We determine the energy gap $E_g$ of a model crystal, X, from the way its electron g factor changes with energy. In the eight-band Kane model, the weak-field g factor of a conduction Landau level at energy $E$ above the band edge depends only on $E/E_g$, $E_p/E_g$ and $\Delta/E_g$, where $E_p$ is the s–p coupling energy and $\Delta$ the spin-orbit splitting of the valence band. Crystal X shares the last two ratios with InSb. Its band-edge g factor therefore carries no information about the gap: all curves in Fig. 1a start from the same point. The gap sets how far each curve is stretched along the energy axis.

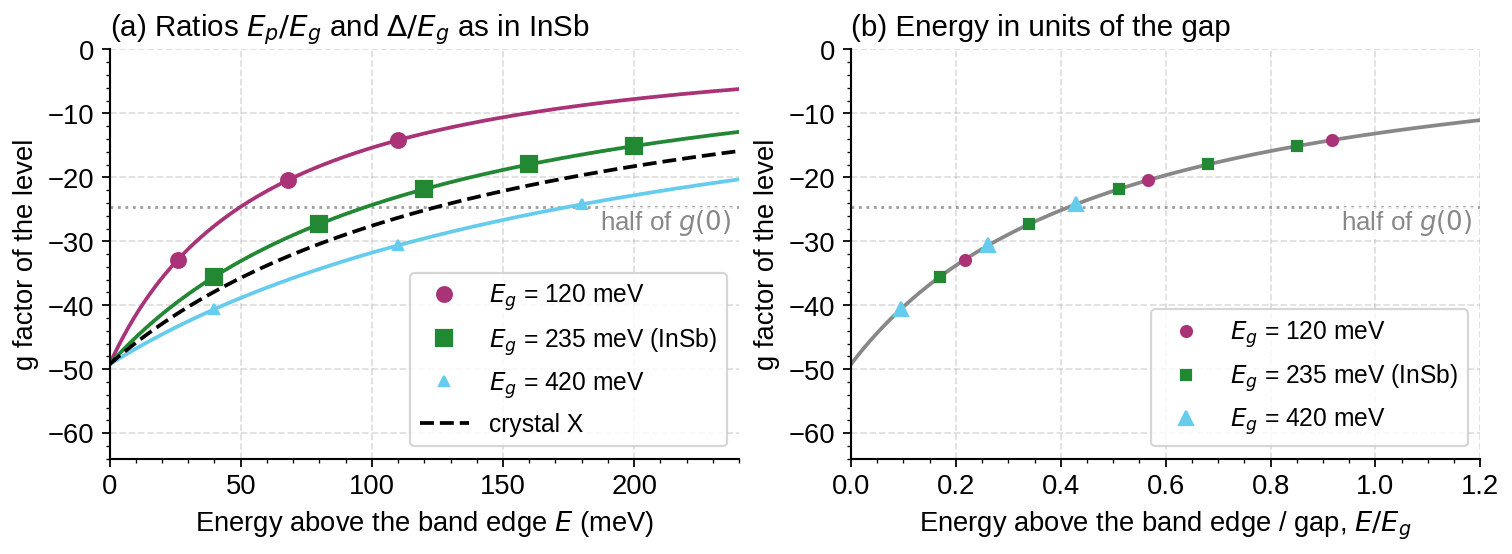

**Figure 1.** Level g factor in the Kane model, without remote bands or the bare kinetic and spin energies of the valence states. (a) Three crystals of known gap (solid lines, symbols at selected energies) and crystal X (dashed). Only the green curve uses InSb parameters; the others are hypothetical. (b) The same symbols against $E/E_g$, with the common curve in grey. Dotted lines: half the band-edge value $g(0)$.

The dotted line turns this stretch into a gap. Dividing the energy at which the dashed curve meets it in Fig. 1a by the abscissa of the grey curve's crossing in Fig. 1b gives $E_g\approx300$ meV, with a reading uncertainty of about 10 meV. A second cut, at $g=-20$, tests the scaling: the crossings near 175 meV and 0.59 give $175/0.59\approx297$ meV, in agreement with the first. The shared ratios then fix the other two energies of crystal X, $E_p\approx99\times0.30\approx30$ eV and $\Delta\approx3.45\times0.30\approx1.0$ eV. Without knowledge of those ratios, a single crossing would not determine the gap.